# Golden rule from the finite-time first-order amplitude

A constant perturbation that couples a discrete state to a smooth continuum transfers probability at a constant rate, within a window of times that widens as the coupling is weakened. The rate, the error at finite time and the window all follow from the equations of motion of the amplitudes.

## Premises and conventions

**P1. Sudden switching.** One particle has the Hamiltonian $H_0$ for $t<0$ and $H_0+V$ for $t\ge 0$. Both operators are Hermitian and independent of time. The eigenstates of $H_0$ form a complete orthonormal set, consisting of an initial state $|i\rangle$ of energy $E_i$ and final states $|f\rangle$ of energies $E_f$. At $t=0$ the particle is in $|i\rangle$. For any two eigenstates,

$$V_{nm}=\langle n|V|m\rangle,\qquad \omega_{nm}=\frac{E_n-E_m}{\hbar}.$$

**P2. Continuum.** The final states are normalised in a volume $\Omega$, which is sent to infinity at fixed $t$. In this limit, for every bounded continuous function $F$,

$$\sum_f |V_{fi}|^2F(E_f)\to\int g(E)F(E)\,dE,\qquad g(E)=\overline{|V_{fi}|^2}\,\rho(E). \tag{1}$$

Here $\rho(E)$ is the number of final states per unit energy, and the bar denotes the mean over the final states at energy $E$. The coupling density $g$ has the dimension of energy and is zero outside the band. Its integral $S=\int g\,dE$ is finite. Integrals without limits run over the whole real axis.

**P3. Smoothness.** The function $g$ is twice continuously differentiable in a neighbourhood of $E_i$, and $g(E_i)>0$.

**P4. Direct coupling with finite memory.** All matrix elements of $V$ other than $V_{fi}$ and $V_{if}=V_{fi}^*$ vanish. The memory kernel $K$ has a finite absolute integral $\mu$:

$$K(\tau)=\frac{1}{\hbar^2}\int g(E)\,e^{-i(E-E_i)\tau/\hbar}\,dE,\qquad \mu=\int_0^\infty|K(\tau)|\,d\tau<\infty. \tag{2}$$

## Statement

**A. One final state.** Under P1, the first-order amplitude gives the transition probability

$$P_{fi}(t)=\frac{4|V_{fi}|^2}{(\hbar\omega_{fi})^2}\,\sin^2\frac{\omega_{fi}t}{2}. \tag{3}$$

As a function of $\omega_{fi}$ at fixed $|V_{fi}|$, this is a peak of height $|V_{fi}|^2t^2/\hbar^2$ and area $2\pi t\,|V_{fi}|^2/\hbar^2$. Its width, defined as area divided by height, is $2\pi/t$.

**B. Golden rule.** Under P1 and P2, with $g$ continuous at $E_i$, the sum $P(t)=\sum_fP_{fi}(t)$ satisfies

$$\lim_{t\to\infty}\frac{P(t)}{t}=W,\qquad W=\frac{2\pi}{\hbar}\,g(E_i)=\frac{2\pi}{\hbar}\,\overline{|V_{fi}|^2}\,\rho(E_f)\Big|_{E_f=E_i}. \tag{4}$$

**C. Finite time.** Under P1 to P3 there are finite constants $B$ and $C$, given in Eq. (16), such that

$$|P(t)-Wt|\le B\quad\text{for all }t\ge0,\qquad \lim_{t\to\infty}\,[P(t)-Wt]=C. \tag{5}$$

**D. Time window.** Under P1 to P4, let $P_{\rm tot}(t)$ be the probability of having left $|i\rangle$, to all orders in $V$. Then for $t>0$

$$\left|\frac{P_{\rm tot}(t)}{Wt}-1\right|\le\frac{t_1}{t}+\frac{t}{t_2},\qquad t_1=\frac{B}{W},\qquad t_2=\frac{W}{2\mu^2}. \tag{6}$$

The law $P_{\rm tot}\approx Wt$ therefore holds for $t_1\ll t\ll t_2$.

## Derivation

### 1. The first-order amplitude

Expand the state in the eigenstates of $H_0$, with the unperturbed phases written out:

$$|\psi(t)\rangle=\sum_n c_n(t)\,e^{-iE_nt/\hbar}\,|n\rangle,\qquad c_n(0)=\delta_{ni}.$$

Insert this in the Schrödinger equation $i\hbar\,\partial_t|\psi\rangle=(H_0+V)|\psi\rangle$. The derivatives of the phase factors cancel the terms containing $H_0$. Projection on $\langle n|$ leaves

$$i\hbar\,\dot c_n=\sum_m V_{nm}\,e^{i\omega_{nm}t}\,c_m. \tag{7}$$

Now expand each amplitude in powers of $V$, as $c_n=c_n^{(0)}+c_n^{(1)}+\dots$, and compare equal orders. At order zero the amplitudes are constant, so $c_n^{(0)}=\delta_{ni}$. At first order the right side of Eq. (7) contains these constants, and the sum reduces to its term $m=i$:

$$i\hbar\,\dot c_f^{(1)}=V_{fi}\,e^{i\omega_{fi}t},\qquad c_f^{(1)}(0)=0.$$

Integration gives

$$c_f^{(1)}(t)=\frac{V_{fi}}{\hbar\omega_{fi}}\left(1-e^{i\omega_{fi}t}\right)=-\frac{2iV_{fi}}{\hbar\omega_{fi}}\,e^{i\omega_{fi}t/2}\sin\frac{\omega_{fi}t}{2}. \tag{8}$$

Since $c_f$ has no term of order zero, the leading term of $|c_f|^2$ is $P_{fi}=|c_f^{(1)}|^2$. The squared modulus of Eq. (8) is Eq. (3).

### 2. Height, area and width of the peak

With $x=\omega_{fi}t/2$, Eq. (3) reads

$$P_{fi}=\frac{|V_{fi}|^2t^2}{\hbar^2}\,\frac{\sin^2x}{x^2}. \tag{9}$$

The last factor has its maximum, 1, at $x=0$, which gives the stated height. Its first zeros lie at $x=\pm\pi$, that is, at $\omega_{fi}=\pm2\pi/t$.

For the area, integrate by parts. The boundary term $-\sin^2x/x$ vanishes at infinity, and what remains is the Dirichlet integral:

$$\int\frac{\sin^2x}{x^2}\,dx=\int\frac{\sin2x}{x}\,dx=\pi. \tag{10}$$

Because $d\omega_{fi}=2\,dx/t$, the area under Eq. (9) is $2\pi t\,|V_{fi}|^2/\hbar^2$. Division by the height gives the width $2\pi/t$, which completes the proof of A.

The half-maximum points follow from $\sin^2x/x^2=1/2$, whose positive root is $x_{1/2}=$ 1.392. The full width at half maximum, $4x_{1/2}/t$, is thus 0.886 times $2\pi/t$. The same integration by parts, taken between $-\pi$ and $\pi$, shows that the central lobe holds the fraction $(2/\pi)\,\mathrm{Si}(2\pi)=$ 0.903 of the area, where $\mathrm{Si}$ is the sine integral.

For a single final state, $P_{fi}$ grows as $t^2$ if $\omega_{fi}=0$ and oscillates between 0 and $4|V_{fi}|^2/(\hbar\omega_{fi})^2$ otherwise. The quantity that is linear in $t$ is the area, the product of a height proportional to $t^2$ and a width proportional to $1/t$.

### 3. Summation over the continuum

The final states are orthogonal, so their probabilities add. At fixed $t$ the factor multiplying $|V_{fi}|^2$ in Eq. (3) is a bounded continuous function of $E_f$, and Eq. (1) applies. With the detuning $\varepsilon=E-E_i$,

$$P(t)=\int g(E_i+\varepsilon)\,\frac{4\sin^2(\varepsilon t/2\hbar)}{\varepsilon^2}\,d\varepsilon. \tag{11}$$

Define the function

$$\delta_t(\varepsilon)=\frac{2\hbar}{\pi t}\,\frac{\sin^2(\varepsilon t/2\hbar)}{\varepsilon^2}.$$

It is non-negative and does not exceed $2\hbar/(\pi t\varepsilon^2)$. By Eq. (10), with $x=\varepsilon t/2\hbar$, its integral is 1. Equation (11) becomes

$$\frac{P(t)}{t}=\frac{2\pi}{\hbar}\int g(E_i+\varepsilon)\,\delta_t(\varepsilon)\,d\varepsilon. \tag{12}$$

Since $\delta_t$ has unit integral, the constant $W=2\pi g(E_i)/\hbar$ can be subtracted under the integral sign:

$$\frac{P(t)}{t}-W=\frac{2\pi}{\hbar}\int\left[g(E_i+\varepsilon)-g(E_i)\right]\delta_t(\varepsilon)\,d\varepsilon. \tag{13}$$

Split the range at $|\varepsilon|=\eta$, for some $\eta>0$. In the inner part, replace the bracket by its largest modulus and the integral of $\delta_t$ by 1. In the outer part, use the upper bound on $\delta_t$ and treat the two terms of the bracket separately. There the integral of $g(E_i+\varepsilon)/\varepsilon^2$ is at most $S/\eta^2$, and the integral of $1/\varepsilon^2$ is $2/\eta$. Hence

$$\left|\frac{P(t)}{t}-W\right|\le\frac{2\pi}{\hbar}\sup_{|\varepsilon|\le\eta}\left|g(E_i+\varepsilon)-g(E_i)\right|+\frac{4}{t}\left[\frac{S}{\eta^2}+\frac{2g(E_i)}{\eta}\right]. \tag{14}$$

By continuity of $g$ at $E_i$, the first term can be made as small as desired by the choice of $\eta$. With $\eta$ then fixed, the second term tends to zero as $t\to\infty$. This proves B.

The condition $E_f=E_i$ in Eq. (4) is a result of this limit. By Eq. (11), all states with $|\varepsilon|>\eta$ together receive a probability of at most $4S/\eta^2$, whatever the time. For $W>0$ the sum $P(t)$ grows without bound, so the share of these states tends to zero for every $\eta$.

### 4. The remainder at finite time

Multiply Eq. (13) by $t$. The function $\delta_t$ is even, so the contributions of $\varepsilon$ and $-\varepsilon$ can be combined in the second difference

$$D(\varepsilon)=g(E_i+\varepsilon)+g(E_i-\varepsilon)-2g(E_i).$$

The result is

$$P(t)-Wt=4\int_0^\infty\frac{D(\varepsilon)}{\varepsilon^2}\,\sin^2\frac{\varepsilon t}{2\hbar}\,d\varepsilon. \tag{15}$$

The part of $g$ that is odd about $E_i$, including its slope, has dropped out.

By P3 and Taylor's theorem, $D(\varepsilon)/\varepsilon^2\to g''(E_i)$ as $\varepsilon\to0$. Away from zero, $D/\varepsilon^2$ is absolutely integrable because both $g$ and $1/\varepsilon^2$ are. The two constants

$$B=4\int_0^\infty\frac{|D(\varepsilon)|}{\varepsilon^2}\,d\varepsilon,\qquad C=2\int_0^\infty\frac{D(\varepsilon)}{\varepsilon^2}\,d\varepsilon \tag{16}$$

are therefore finite, and both are pure numbers. Setting $\sin^2\le1$ in Eq. (15) gives $|P-Wt|\le B$. Writing instead $2\sin^2(\varepsilon t/2\hbar)=1-\cos(\varepsilon t/\hbar)$ gives

$$P(t)=Wt+C-2\int_0^\infty\frac{D(\varepsilon)}{\varepsilon^2}\cos\frac{\varepsilon t}{\hbar}\,d\varepsilon. \tag{17}$$

The last integral tends to zero as $t\to\infty$ by the Riemann–Lebesgue lemma, which applies because $D/\varepsilon^2$ is absolutely integrable. This proves C.

The linear law does not extend down to $t=0$. The inequality $|\sin x|\le|x|$ in Eq. (11) gives $P(t)\le St^2/\hbar^2$, so the ratio $P/(Wt)$ tends to zero with $t$.

### 5. The terms beyond first order

A probability cannot exceed 1, so the linear law must also end at long times. To bound its error there, return to Eq. (7). Under P4 it reduces to

$$i\hbar\,\dot c_f=V_{fi}\,e^{i\omega_{fi}t}c_i,\qquad i\hbar\,\dot c_i=\sum_fV_{fi}^*\,e^{-i\omega_{fi}t}c_f.$$

Integrate the first equation from $c_f(0)=0$ and insert the result in the second. The sum over $f$ that appears is $\hbar^{-2}\sum_f|V_{fi}|^2e^{-i\omega_{fi}(t-s)}$, which by Eq. (1) becomes the kernel of Eq. (2):

$$\dot c_i(t)=-\int_0^tK(t-s)\,c_i(s)\,ds.$$

Integrate once more and exchange the order of the two integrations. For the deficit $b=1-c_i$ this gives

$$b(t)=\int_0^tM(t-s)\,c_i(s)\,ds,\qquad M(\tau)=\int_0^\tau K(\tau')\,d\tau'. \tag{18}$$

Conservation of the norm gives $|c_i|\le1$, and Eq. (2) gives $|M|\le\mu$. It follows that $|b(t)|\le\mu t$.

Substituting $c_i=1-b$ in Eq. (18) separates $b$ into two terms, $b=b_0-r$, with

$$b_0(t)=\int_0^t(t-\tau)K(\tau)\,d\tau,\qquad r(t)=\int_0^tM(t-s)\,b(s)\,ds.$$

The bounds on $M$ and $b$ give $|r|\le\mu^2t^2/2$. The term $b_0$ is tied to the first-order probability by the elementary integral

$$2\int_0^t(t-\tau)\cos\omega\tau\,d\tau=\frac{2(1-\cos\omega t)}{\omega^2}=\frac{4\sin^2(\omega t/2)}{\omega^2}.$$

Put $\omega=\varepsilon/\hbar$, multiply by $g(E_i+\varepsilon)/\hbar^2$ and integrate over $\varepsilon$. The right side becomes Eq. (11), so that

$$P(t)=2\,\mathrm{Re}\,b_0(t)=2\int_0^t(t-\tau)\,\mathrm{Re}\,K(\tau)\,d\tau. \tag{19}$$

The probability of having left the initial state is then

$$P_{\rm tot}=1-|1-b|^2=2\,\mathrm{Re}\,b-|b|^2=P-2\,\mathrm{Re}\,r-|b|^2.$$

Each of the last two terms is at most $\mu^2t^2$ in modulus, and therefore

$$|P_{\rm tot}(t)-P(t)|\le2\mu^2t^2. \tag{20}$$

### 6. The window

The triangle inequality combines Eqs. (5) and (20) into $|P_{\rm tot}-Wt|\le B+2\mu^2t^2$. Division by $Wt$ gives Eq. (6) and proves D.

The right side of Eq. (6) has the derivative $-t_1/t^2+1/t_2$. It is smallest at the time $t_*$, where it takes the value $q_*$:

$$t_*=\sqrt{t_1t_2},\qquad q_*=2\sqrt{t_1/t_2}. \tag{21}$$

For a tolerance $q>q_*$, equating the right side of Eq. (6) to $q$ gives a quadratic equation in $t$. The relative error is at most $q$ between its roots

$$t_\pm=\frac{t_2}{2}\left(q\pm\sqrt{q^2-\frac{4t_1}{t_2}}\right). \tag{22}$$

If $V$ is replaced by $\lambda V$ with $\lambda>0$, then $g$, $W$, $B$ and $\mu$ are all multiplied by $\lambda^2$. The time $t_1$ is unchanged, being set by the shape of $g$ and the position of $E_i$. The time $t_2$ varies as $\lambda^{-2}$, and $q_*$ as $\lambda$. For any tolerance, a sufficiently weak coupling therefore opens a window in which the golden rule holds.

## Illustration: a level weakly coupled to a parabolic band

Let $|i\rangle$ be a localised level of a model system, and let the states $|f\rangle$ form a band to which it is weakly coupled. The model contains one electron, so no final state is blocked, and its coupling conserves spin and has the form required by P4. All its parameters are assumed, and the results belong to the model.

The band is taken as parabolic, with an assumed mass equal to the free-electron mass $m_e$ and with energies measured from its bottom. For one spin direction, the number of states with wave number below $k=\sqrt{2m_eE}/\hbar$ is $\Omega k^3/6\pi^2$. Its derivative with respect to $E$ is the density of states. The mean squared coupling is assumed to fall exponentially with energy:

$$\rho(E)=\frac{\Omega\,(2m_e)^{3/2}\sqrt E}{4\pi^2\hbar^3},\qquad\overline{|V_{fi}|^2}=\frac{v^2}{\Omega}\,e^{-E/E_c}.$$

The volume cancels in the product, leaving

$$g(E)=g(E_i)\sqrt{E/E_i}\;e^{-(E-E_i)/E_c}\qquad(E>0). \tag{23}$$

The assumed values are $E_i=$ 12 eV for the level, $E_c=$ 15 eV for the cutoff and $v^2=$ 0.25 eV² Å³ for the coupling strength.

**Rate.** At the level, $\rho/\Omega=$ 11.8 eV⁻¹ nm⁻³ and $g(E_i)=$ 1.33 meV. Equation (4) gives $W=$ 1.27 × 10¹³ s⁻¹. This corresponds to a transfer time $1/W=$ 79.0 fs and to a golden-rule width of the resonance, defined as $\hbar W$, of 8.33 meV.

**Constants of the bounds.** The function in Eq. (23) is integrable and smooth at $E_i$, as P2 and P3 require. Euler's integral for the gamma function $\Gamma$ yields

$$S=\frac{\sqrt\pi}{2}\,g(E_i)\,e^{E_i/E_c}\,\frac{E_c^{3/2}}{E_i^{1/2}},\qquad K(\tau)=\frac{S}{\hbar^2}\,\frac{e^{iE_i\tau/\hbar}}{(1+iE_c\tau/\hbar)^{3/2}}.$$

With $z=E_c\tau/\hbar$, the integral of $|K|$ is a beta integral:

$$\mu=\frac{S}{\hbar E_c}\int_0^\infty\frac{dz}{(1+z^2)^{3/4}}=\frac{S}{\hbar E_c}\,\frac{\sqrt\pi\;\Gamma(1/4)}{2\,\Gamma(3/4)}.$$

It is finite, so P4 holds. The values are $S=$ 0.0438 eV² and $\mu=$ 1.16 × 10¹³ s⁻¹. Numerical integration of Eq. (16) gives $B=$ 9.94 × 10⁻⁴ and $C=$ −4.97 × 10⁻⁴.

**Approach to the linear law.** Inserting this kernel in Eq. (19) gives the first-order probability at finite times.

| $t$ (fs) | $P(t)$ | $Wt$ | $P-Wt$ | $P/(Wt)$ |
|---|---|---|---|---|
| 0.01 | 1.00 × 10⁻⁵ | 1.27 × 10⁻⁴ | −1.16 × 10⁻⁴ | 0.0793 |
| 0.1 | 7.07 × 10⁻⁴ | 0.00127 | −5.58 × 10⁻⁴ | 0.559 |
| 0.5 | 0.00581 | 0.00633 | −5.11 × 10⁻⁴ | 0.919 |
| 2 | 0.0248 | 0.0253 | −4.95 × 10⁻⁴ | 0.980 |

In every row $|P-Wt|$ is below $B$. In the last row $P-Wt$ agrees with $C$ to within one per cent.

**Window.** Equation (6) gives $t_1=$ 0.0785 fs and $t_2=$ 46.7 fs. By Eq. (21), the bound on the relative error is smallest at $t_*=$ 1.91 fs, where it equals 0.082. For a tolerance $q=$ 0.1, Eq. (22) shows that $Wt$ gives the probability of transfer from the level to the band, with all orders of the coupling included, to within this relative error from 0.999 fs to 3.67 fs.

The bound $t_1/t+t/t_2$ dips below the tolerance $q=$ 0.1 only around its minimum at 1.91 fs, and its two crossings with that level are the ends $t_\pm$ of the window. It is plotted against $t$ together with the first-order deviation $|P/(Wt)-1|$, for $E_i=$ 12 eV, $E_c=$ 15 eV and $v^2=$ 0.25 eV² Å³. The first-order deviation is close to 1 at the shortest times and falls as $|C|/(Wt)$ at long times, whereas the bound turns upward because it also allows for the higher orders in $V$.

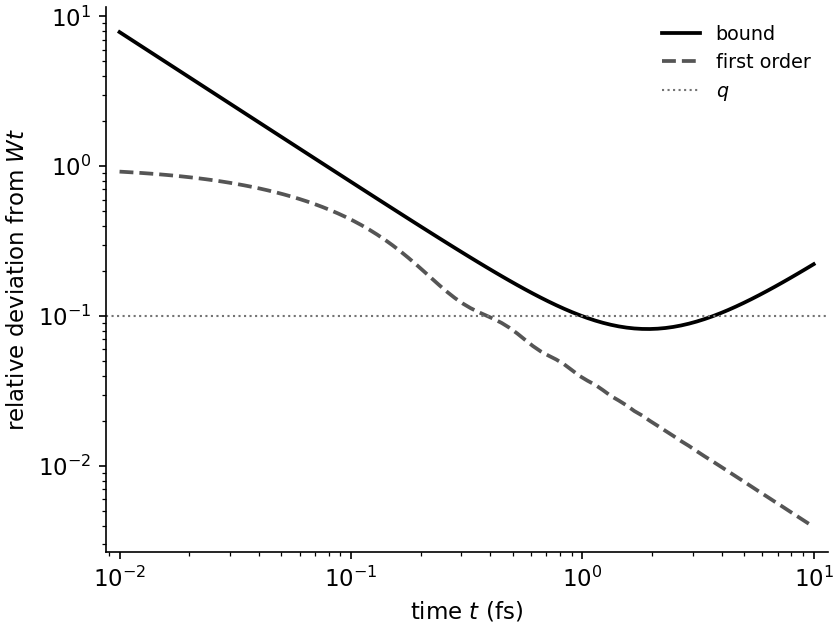

